# Growth of a grain-boundary precipitate fed by a collector plate

## Question

A long aluminium–copper interconnect line holds 4 wt% Cu. One grain boundary crosses it at right angles and has area $A$. A single thin precipitate of θ (Al₂Cu) grows in the middle of this boundary at constant temperature. Derive by two methods the volume $V(t)$, the growth laws of the radius $R$ at fixed thickness and at fixed shape, and the condition on the boundary diffusivity. State what each method assumes, and evaluate the result for a model line. (20 marks)

**Conventions.** Concentrations are numbers of copper atoms per volume: $c_0$ in the initial metal, $c_e$ in metal at equilibrium with the precipitate, $c_p$ in the precipitate. The metal displaced by the precipitate is taken to hold $c_e$, so that a volume $V$ needs $(c_p-c_e)V$ copper atoms from elsewhere. The supersaturation is

$$\Omega=\frac{c_0-c_e}{c_p-c_e}.$$

The distance from the boundary into either grain is $x$, and $D$ is the diffusivity in the grains. The boundary is a slab of thickness $\delta$ and diffusivity $D_b$. For flow along it, the cross-section is replaced by a disc of equal area, with radius $R_c=\sqrt{A/\pi}$ and an impermeable rim. The precipitate touches the slab at a contact radius $a<R_c$, held fixed when the concentration drop along the slab is calculated. The depletion is

$$w=\frac{c_0-c}{c_0-c_e},$$

and $b(r,t)$ is its value in the boundary, at distance $r$ from the centre. Thus $b=1$ means a fully drained boundary. Over the footprint $r<a$, $b=1$.

## Route A: flux into the boundary (8 marks)

**Step 1. Flux from one grain.** Let the whole boundary be drained from $t=0$. The depletion obeys $\partial w/\partial t=D\,\partial^2w/\partial x^2$ with $w(0,t)=1$, $w(x,0)=0$ and $w\to0$ far away. The solution is

$$w=\operatorname{erfc}\frac{x}{2\sqrt{Dt}},\qquad \left.\frac{\partial w}{\partial x}\right|_{0}=-\frac{1}{\sqrt{\pi Dt}}.$$

The copper flux towards the boundary is therefore

$$D\left.\frac{\partial c}{\partial x}\right|_0=(c_0-c_e)\sqrt{\frac{D}{\pi t}}.$$

**Step 2. Volume.** Two grains supply the area $A$, and all this copper enters the precipitate:

$$\frac{dV}{dt}=2\sqrt{\frac{D}{\pi t}}\,A\Omega.$$

With $V(0)=0$, integration gives

$$\boxed{V=4\sqrt{\frac{Dt}{\pi}}\,A\Omega}$$

**Step 3. Radius.** For a disc of fixed thickness $H$, $V=\pi HR^2$ and

$$R=\left(\frac{4}{\pi}\frac{A\Omega}{H}\right)^{1/2}\left(\frac{Dt}{\pi}\right)^{1/4}.$$

For a disc of fixed shape, with thickness $qR$ and constant $q$, $V=\pi qR^3$ and

$$R=\left(\frac{4}{\pi}\frac{A\Omega}{q}\right)^{1/3}\left(\frac{Dt}{\pi}\right)^{1/6}.$$

**Step 4. When is the boundary drained?** Copper must travel along the slab to the precipitate. Let each grain supply copper at the rate for a boundary held at its present concentration since $t=0$, and neglect storage in the slab. The balance per unit boundary area is then

$$\delta D_b\nabla_r^2 b=2\sqrt{\frac{D}{\pi t}}\,b,$$

or

$$\nabla_r^2b=\frac{b}{L^2},\qquad \boxed{L^2=\frac{\delta D_b}{2}\sqrt{\frac{\pi t}{D}}}$$

The edge conditions are $b(a)=1$ and $b'(R_c)=0$. Since $\nabla_r^2b$ has the sign of $b$, there can be no positive maximum and no negative minimum away from $r=a$. Hence $0\le b\le1$. Integration from $r$ to $R_c$ gives

$$-r\,b'(r)=\frac{1}{L^2}\int_r^{R_c}r'b\,dr'\le\frac{1}{2}\frac{R_c^2-r^2}{L^2}.$$

A second integration, from $a$ to $r$, gives

$$1-b(r)\le\frac{g(r)}{L^2},\qquad g(r)=\frac{R_c^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}.$$

The function $g$ rises up to $r=R_c$ and stays below $\tfrac12R_c^2\ln(R_c/a)$. For a given ratio $R_c/a$, the boundary is therefore drained when $R_c\ll L$.

**Step 5. Early times.** Because $L\propto t^{1/4}$, the condition is met from some time onwards. Let $t_1$ be the time at which $L=R_c$. The volume missed before $t_1$ is at most the whole drained volume at $t_1$, a fraction $\sqrt{t_1/t}=R_c^2/L^2$ of the drained volume at $t$. After $t_1$ the rate falls short by a fraction of at most $g(R_c)/L^2$. Integrating this and using $\ln(t/t_1)=4\ln(L/R_c)$ gives

$$\text{relative shortfall}\le\frac{R_c^2}{L^2}+2\frac{g(R_c)}{L^2}\ln\frac{L}{R_c}.$$

This tends to zero as $L/R_c$ grows, so the boxed volume is the late-time law even though the boundary was not drained at the start.

## Route B: copper inventory and Laplace transform (8 marks)

**Step 1. Inventory.** The precipitate contains what the grains have lost. With storage in the slab neglected,

$$V=2\int dA\int_0^\infty\Omega w\,dx.$$

**Step 2. Transform in time.** Let a hat denote the Laplace transform with variable $p$. In each grain, diffusion along $x$ gives

$$\hat w=\hat b\,e^{-x\sqrt{p/D}},\qquad \int_0^\infty\hat w\,dx=\hat b\sqrt{\frac Dp}.$$

The slab balance $\delta D_b\nabla_r^2b+2\left.D\,\partial w/\partial x\right|_0=0$ becomes

$$\nabla_r^2\hat b=\kappa^2\hat b,\qquad\kappa^2=\frac{2\sqrt{Dp}}{\delta D_b},$$

with $\hat b(a)=1/p$ and $\hat b'(R_c)=0$. Here $b$ may vary in time, and no supply rate has been assumed.

**Step 3. Small $p$.** Write $p\hat b=1-g\kappa^2+O(\kappa^4)$. Then $\nabla_r^{2}g=-1$, $g(a)=0$ and $g'(R_c)=0$. Integrating twice gives

$$g(r)=\frac{R_c^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}.$$

The average over the collector, with $g=0$ on the footprint, is

$$\bar g=\frac{2}{R_c^2}\int_a^{R_c}g\,r\,dr=\frac{R_c^2}{2}\ln\frac{R_c}{a}-\frac{R_c^2-a^2}{4}-\frac{(R_c^2-a^2)^2}{8R_c^2}.$$

The transformed inventory is therefore

$$\hat V=2\sqrt D\,A\Omega\left[p^{-3/2}-\frac{2\sqrt D\,\bar g}{\delta D_b}\,p^{-1}+O(p^{-1/2})\right].$$

**Step 4. Back to time.** A pole of $\hat b$ away from $p=0$ would need a real negative $\kappa^2$. This cannot occur in the plane cut along the negative real axis, where $\sqrt p$ has a positive real part. The expansion at small $p$ thus gives the late-time expansion term by term. Since $p^{-3/2}$ is the transform of $2\sqrt{t/\pi}$ and $p^{-1}$ that of 1,

$$V=4\sqrt{\frac{Dt}{\pi}}\,A\Omega-4\frac{A\Omega D\bar g}{\delta D_b}+O(t^{-1/2}).$$

Dividing the second term by the first brings in the length $L$ defined by $L^2=\tfrac12\delta D_b\sqrt{\pi t/D}$:

$$\boxed{V=4\sqrt{\frac{Dt}{\pi}}\,A\Omega\left[1-\frac{\pi}{2}\frac{\bar g}{L^2}+O(L^{-4})\right]}$$

The finite boundary diffusivity leaves a constant lag in volume at late times. Because $\bar g<\tfrac12R_c^2\ln(R_c/a)$, the lag is a small fraction of $V$ when $R_c\ll L$ at a given $R_c/a$.

**Step 5. Radius.** The leading term has $d\ln V/d\ln t=\tfrac12$. At fixed thickness $d\ln V=2\,d\ln R$, so $R\propto t^{1/4}$. At fixed shape $d\ln V=3\,d\ln R$, so $R\propto t^{1/6}$.

## What each route assumes (2 marks)

**Both routes:**

- $D$, $D_b$, $A$, $c_0$ and $c_e$ are constant, and the outer surfaces of the line pass no copper.
- Each grain is long enough for its far end to stay at $c_0$. Diffusion inside the grains is counted along $x$ alone.
- The precipitate is thin compared with the depleted layer, its surface stays at $c_e$, and it displaces metal of content $c_e$.
- The slab has the same concentration as the metal beside it, and its own storage is neglected.
- The contact radius $a$ is fixed in the calculation of the drop along the slab.

**Route A alone** takes the volume law from a boundary drained since $t=0$. Its test of that premise uses the supply rate of a boundary held at its present concentration.

**Route B alone** needs neither premise, since it solves the slab and the grains together. It uses late times, through the expansion at small $p$.

## Values for a model line (2 marks)

The line has a square cross-section of side 1000 nm. With atomic masses of 63.55 amu for Cu and 26.98 amu for Al, the given composition is an atomic fraction of 0.0174. The precipitate has the atomic fraction 1/3 from its formula. The equilibrium fraction is an assumed 0.003, and equal volume per atom in both phases is also assumed. Then $\Omega$ = 0.0435.

The other parameters are assumed as well: $D$ = 10⁻¹⁷ m²/s, $D_b$ = 10⁻¹¹ m²/s, $\delta$ = 0.5 nm, $a$ = 50 nm, $H$ = 50 nm and $q$ = 0.25. The collector radius is $R_c$ = 564 nm.

| Quantity | $t$ = 900 s | $t$ = 3600 s |
|---|---|---|
| $V$ (nm³) | 9.32 × 10⁶ | 1.86 × 10⁷ |
| $R$ at fixed thickness (nm) | 244 | 345 |
| $R$ at fixed shape (nm) | 228 | 287 |
| $L$ (nm) | 6480 | 9170 |
| Relative lag $\tfrac{\pi}{2}\bar g/L^2$ | 0.0100 | 0.00500 |

At both times $R_c$ is below a tenth of $L$, so the model line meets the collector condition. A fourfold time doubles $V$. It multiplies the radius by 1.41 at fixed thickness and by 1.26 at fixed shape. At the later time, Route A bounds the relative shortfall by 0.0241, and Route B gives the smaller leading value in the table.

The plot below shows the radius of the precipitate in the model line against time, for a fixed thickness $H$ = 50 nm and for a fixed shape with $q$ = 0.25, with all other parameters as above. Both curves flatten as the supply of copper slows. The radius at fixed thickness is the larger throughout the range shown, and its lead widens with time.

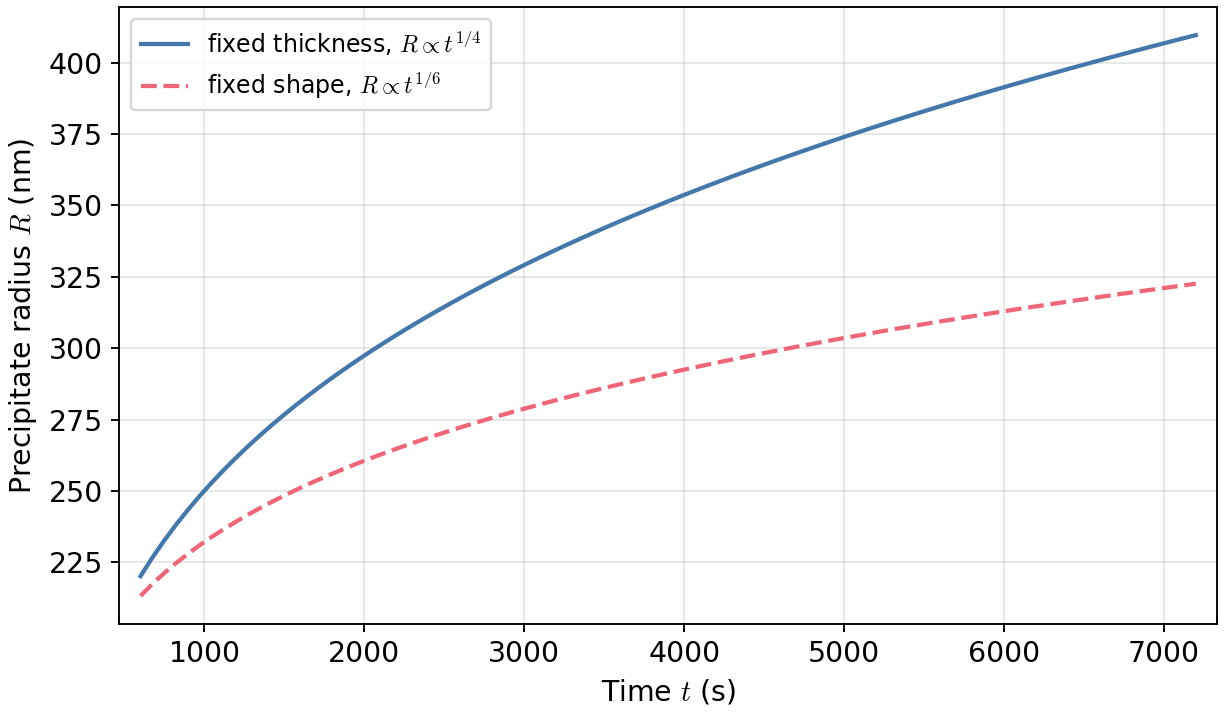

